\section*{Inferring the cooling ramp that flattens a polysilicon film}

I treat a model hot-wall reactor for polysilicon from silane. Its silicon wafers have radius \(R\) and stand coaxially with gaps of height \(d\). At constant temperature the film is thicker at the edge than at the centre. From film thicknesses I infer the surface rate constant \(k\), the activation energy \(E_a\) and the wafer's thermal conductivity \(K\), and then the steady cooling rate that makes the film flat.

\subsection*{Readings}

The readings below are made for this exercise and rounded as data are. The wafers have \(R=\) 100~mm. In run A the wafers stay at \(T_0=\) 893~K. In run B the wafer edge cools at the steady rate \(B_1=\) 0.008~K/s and passes \(T_0\) halfway through the deposition. Silane flows for \(t_d=\) 1800~s in each run. In run B the ramp starts from a uniform wafer temperature 900~s before silane enters.

\begin{center}
\begin{tabular}{ccc}
radius (mm) & run A (nm) & run B (nm)\\
0 & 295.6 & 304.5\\
30 & 295.8 & 304.1\\
50 & 296.6 & 303.8\\
70 & 297.8 & 303.1\\
90 & 299.1 & 302.1
\end{tabular}
\end{center}

Two more runs at constant temperature, with the same duration and the same silane pressure at the edge, give edge thicknesses \(h_1=\) 181~nm at \(T_1=\) 873~K and \(h_2=\) 487~nm at \(T_2=\) 913~K.

Each reading in the table has an independent standard error \(\sigma_h=\) 0.1~nm. Each of \(h_1\) and \(h_2\) has an independent relative standard error \(\epsilon=\) 1\%. I take temperatures, times and cooling rates as free of error.

The gap is \(d=\) 5~mm. Two parameters of the model are assumed: the silane diffusivity \(D=\) 0.1~m\(^2\)/s, and the wafer's heat capacity per volume \(\rho c_p=\) 2.1~J/(cm\(^3\)\,K).

\subsection*{Depletion between the wafers}

I take silane as dilute, the total pressure as uniform, and the silane partial pressure \(p\) as uniform across the gap. The radial molar flux is \(-(D/R_gT)\,dp/dr\), with \(R_g\) the gas constant. Each wafer face consumes \(kp/(R_gT)\) moles per area and time, and two faces bound each gap. At uniform temperature a steady balance on a ring of gas gives
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{dp}{dr}\right)=\frac{2k}{Dd}\,p .
\label{gas}
\end{equation}
The pressure is regular at \(r=0\) and equals \(p_R\) at \(r=R\). I define
\begin{equation}
\beta=\frac{k}{2Dd}
\label{beta}
\end{equation}
and take depletion as weak, \(\beta R^2\ll1\). To leading order \(p\) on the right of \eqref{gas} becomes \(p_R\), and two integrations give
\begin{equation}
p(r)=p_R\left[1-\beta(R^2-r^2)\right].
\label{p}
\end{equation}

The growth rate \(G\) is proportional to \(kp/T\). I define \(E_a\) at fixed partial pressure, so that \(k/T\propto\exp(-E_a/R_gT)\). This is the quantity that \(h_1\) and \(h_2\) measure, since both belong to one edge pressure. Near \(T_0\) I linearise the exponent:
\begin{equation}
\frac{k}{T}\propto e^{\gamma(T-T_0)},\qquad \gamma=\frac{E_a}{R_gT_0^2}.
\label{gamma}
\end{equation}

\subsection*{Temperature in a cooling wafer}

I take the wafer temperature as uniform through the thickness and let all heat leave through the edge, to which it flows by radial conduction. With \(a=K/(\rho c_p)\), the heat equation is \(\partial T/\partial t=a\nabla^2T\). Once every point cools at the same rate \(B>0\), it reads \(a\nabla^2T=-B\), and the solution regular at the centre is
\begin{equation}
T(r,t)-T(R,t)=\frac{B}{4a}(R^2-r^2).
\label{heat}
\end{equation}
The centre is hotter than the edge. This excess changes \(D/T\) across the wafer, but that change multiplies a pressure gradient which is itself of first order, so \eqref{p} keeps its leading-order form.

Multiplying the pressure factor by the rate factor and keeping first-order terms, I get
\begin{equation}
\frac{G(r)}{G(R)}=1-\left(\beta-\frac{\gamma B}{4a}\right)(R^2-r^2).
\label{rate}
\end{equation}
Both effects have the same radial shape, so one cooling rate cancels them at every radius:
\begin{equation}
B_*=\frac{4a\beta}{\gamma}=\frac{2kKR_gT_0^2}{D\,d\,E_a\,\rho c_p}.
\label{Bstar}
\end{equation}
The wafer radius has dropped out, because the depletion and the temperature excess both grow as \(R^2\).

\subsection*{From growth rate to film thickness}

A ramp changes the rate constant during the run, and a thickness is the time integral of the rate. Let \(\tau\) be the time from mid-run, so that the edge is at \(T_0-B\tau\). I keep \(p_R\) and \(D/T\) fixed during the run. Then \(G(R)\) and \(\beta\) both carry the factor \(e^{-\gamma B\tau}\). From here on, \(\beta\) and \(k\) without an argument mean their values at \(T_0\). I write the film profile as
\begin{equation}
h(r)=h(R)\left[1-s(R^2-r^2)\right],
\label{profile}
\end{equation}
where positive \(s\) means thick at the edge. The depletion part of \(s\) is a mean weighted by the edge growth rate:
\begin{equation}
\beta\,\frac{\int_{-t_d/2}^{t_d/2}e^{-2\gamma B\tau}\,d\tau}{\int_{-t_d/2}^{t_d/2}e^{-\gamma B\tau}\,d\tau}
=\beta\cosh\frac{\gamma Bt_d}{2}.
\end{equation}
The thermal part is constant in time and passes through the mean unchanged. Hence
\begin{equation}
s(B)=\beta\cosh\frac{\gamma Bt_d}{2}-\frac{\gamma B}{4a}.
\label{s}
\end{equation}
Choosing mid-run as the reference removes any correction linear in \(t_d\).

\subsection*{Inverting the readings}

With \(x_i=r_i^2\), mean \(\bar x\) and \(Q=\sum_i(x_i-\bar x)^2\), the least-squares line \(h=\bar h+S(x-\bar x)\) has
\begin{equation}
S=\frac1Q\sum_i(x_i-\bar x)h_i,\qquad
s=\frac{S}{H},\qquad H=\bar h+S(R^2-\bar x).
\label{fit}
\end{equation}
Here \(H\) is the fitted edge thickness. Run A gives \(s_0=\) 1.49~m\(^{-2}\) and run B gives \(s_1=\) −0.954~m\(^{-2}\). The sign has changed: the trial ramp overcompensates.

Run A has \(B=0\), so \(\beta=s_0\), and \eqref{beta} gives
\begin{equation}
k=2Dd\,s_0 ,
\end{equation}
which is 1.49~mm/s. The fitted depletion at the centre is \(q=s_0R^2=\) 1.49\%.

The two edge thicknesses give
\begin{equation}
E_a=\frac{R_g\ln(h_2/h_1)}{1/T_1-1/T_2},
\end{equation}
which is 164~kJ/mol. From \eqref{gamma}, \(1/\gamma=\) 40.4~K.

For run B I set \(y=\gamma B_1t_d/2\) and \(C=\cosh y\), which is 1.016. Solving \eqref{s} for \(a\) gives
\begin{equation}
a=\frac{\gamma B_1}{4\Delta},\qquad \Delta=Cs_0-s_1 .
\label{a}
\end{equation}
The result is \(a=\) 20.0~mm\(^2\)/s. With the assumed heat capacity, \(K=a\rho c_p=\) 42.1~W/(m\,K). This is a parameter of the model wafer.

Inserting \(\beta=s_0\) and \eqref{a} into \eqref{Bstar}, I find
\begin{equation}
B_*=B_1\frac{s_0}{Cs_0-s_1},
\label{direct}
\end{equation}
which is 0.00483~K/s. The assumed \(D\) and \(\rho c_p\) have cancelled. They affect the split into \(k\) and \(K\), while the ramp follows from the film profiles, with \(E_a\) entering through \(C\).

The plot below shows the readings and fitted profiles of both runs as deviations from the fitted edge thickness, together with the profile that \eqref{s} predicts at \(B_*\), all for \(t_d=\) 1800 s and an edge temperature of 893 K at mid-run. The film of run A is thinnest at the centre and that of run B is thickest there, while the predicted profile at \(B_*\) is nearly flat.

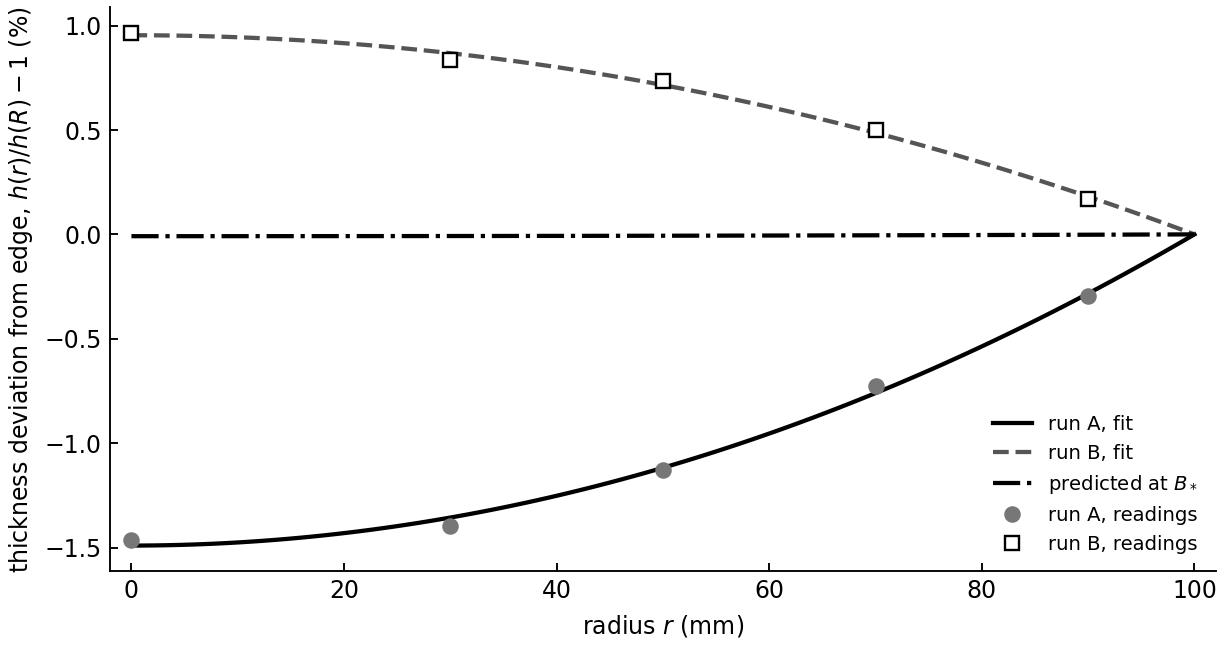

\subsection*{Did the temperature profile settle?}

Equation \eqref{heat} needs the start of the ramp to be forgotten. The difference between the settled excess and the actual one obeys the heat equation and vanishes at the edge. Its slowest mode is \(J_0(jr/R)\), where \(j\) is the first positive zero of \(J_0\), and it decays with the time constant
\begin{equation}
t_1=\frac{R^2}{aj^2}.
\end{equation}
The inferred \(a\) gives \(t_1=\) 86.3~s. At the start of the ramp the difference is the whole parabola \(1-r^2/R^2\) in units of the settled centre excess. Projecting it on the mode with weight \(r\) gives the amplitude \(8/[j^3J_1(j)]\). When silane enters, this mode has fallen to 3.3 × 10⁻⁵ of the settled centre excess. The other modes decay faster, so the premise of a settled profile agrees with the inferred diffusivity.

\subsection*{How the errors carry through}

In the least-squares fit \(\bar h\) and \(S\) are uncorrelated, with variances \(\sigma_h^2/N\) and \(\sigma_h^2/Q\) for \(N=5\) readings. Differentiating \(s=S/H\) gives
\begin{equation}
\delta s=\frac{1-s(R^2-\bar x)}{H}\,\delta S-\frac{s}{H}\,\delta\bar h,
\end{equation}
and therefore
\begin{equation}
\sigma_s^2=\frac{\sigma_h^2}{H^2}\left\{\frac{[1-s(R^2-\bar x)]^2}{Q}+\frac{s^2}{N}\right\}.
\label{sigs}
\end{equation}
The standard errors are 0.050~m\(^{-2}\) for \(s_0\) and 0.051~m\(^{-2}\) for \(s_1\). Since \(k\propto s_0\), its relative error is \(\sigma_{s_0}/s_0=\) 3.4\%.

The logarithm in \(E_a\) has the standard error \(\sqrt2\,\epsilon\), so
\begin{equation}
\frac{\sigma_{E_a}}{E_a}=\frac{\sqrt2\,\epsilon}{\ln(h_2/h_1)},
\end{equation}
or 1.4\%. The same relative error belongs to \(\gamma\).

For the remaining two quantities I differentiate \eqref{a} and \eqref{direct}, including the dependence of \(C\) on \(\gamma\). With \(w=s_0\,y\sinh y/\Delta\),
\begin{align}
\frac{\delta a}{a}&=(1-w)\frac{\delta E_a}{E_a}-\frac{C}{\Delta}\,\delta s_0+\frac{1}{\Delta}\,\delta s_1,\\
\frac{\delta B_*}{B_*}&=-w\frac{\delta E_a}{E_a}-\frac{s_1}{s_0\Delta}\,\delta s_0+\frac{1}{\Delta}\,\delta s_1.
\label{dB}
\end{align}
The three errors on the right are independent and add in quadrature. They give 3.2\% for \(a\), and for \(K\) at the assumed heat capacity, and 2.4\% for \(B_*\).

The inferred \(k\), \(K\) and \(E_a\) are correlated, since \(s_0\) enters both \(k\) and \(K\), and \(E_a\) enters \(K\). If I treated them as independent in \eqref{Bstar}, I would get 4.9\% for \(B_*\), which is too large. Equation \eqref{dB} keeps the correlations.

It also shows how to choose the trial ramp. I set \(n=B_1/B_*\), \(C=1\), \(w=0\) and equal errors \(\sigma_s\) for both slopes. Then \(\Delta=ns_0\) and \(s_1=(1-n)s_0\), so that
\begin{equation}
\left(\frac{\sigma_{B_*}}{B_*}\right)^2=\left(\frac{\sigma_s}{s_0}\right)^2\frac{(1-n)^2+1}{n^2}.
\end{equation}
In terms of \(1/n\) the last factor is \(1-2/n+2/n^2\), with its minimum \(1/2\) at \(n=2\). The best trial ramp is twice the cancelling one: it turns the profile of run A into its mirror image. Run B has \(n=\) 1.66.

\subsection*{What the leading order leaves out}

First I check the inversion of run A. The solution of \eqref{gas} without the weak-depletion step is \(p\propto I_0(2\sqrt{\beta}\,r)\), so the centre depletion is \(1-1/I_0(2\sqrt{\beta}\,R)\). Setting this equal to the fitted \(q\) and solving for \(\beta R^2\) changes \(\beta\) by 1.1\%, which is less than its standard error.

Next I look at the film grown with \(B_*\). I write \(z=1-r^2/R^2\), keep the exponent in \eqref{gamma} linear and keep \(D/T\) uniform. At mid-run the rate factor is \(e^{qz}\). The consumption is flat to first order, so its deviations of order \(q^2\) alter the pressure at order \(q^3\), and \(p/p_R=1-qz+O(q^3)\). The growth rate relative to the edge is then
\begin{equation}
e^{qz}(1-qz)+O(q^3)=1-\frac{q^2z^2}{2}+O(q^3).
\end{equation}
At the centre this is a shortfall of \(q^2/2\). The finite length of the run adds \(q[\cosh(\gamma B_*t_d/2)-1]\) by \eqref{s}. Together they amount to 0.020\% of the thickness. The standard error of \(B_*\) alone makes the centre uncertain by \(q\,\sigma_{B_*}/B_*=\) 0.036\%, which is more.

\subsection*{The ramp to run}

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error\\
\(k\) at \(T_0\) (mm/s) & 1.49 & 0.050\\
\(E_a\) (kJ/mol) & 164 & 2.3\\
\(K\) (W/(m\,K)) & 42.1 & 1.4\\
\(B_*\) (K/s) & 0.00483 & 1.2 × 10⁻⁴
\end{tabular}
\end{center}

The errors of \(k\) and \(K\) hold at the assumed \(D\) and \(\rho c_p\). For a run of the same length I admit silane when the edge is at 897.3~K and stop it at 888.7~K, with the ramp started early enough for the temperature profile to settle. The centre then stays 0.603~K hotter than the edge, and this excess offsets the silane depletion at every radius to leading order.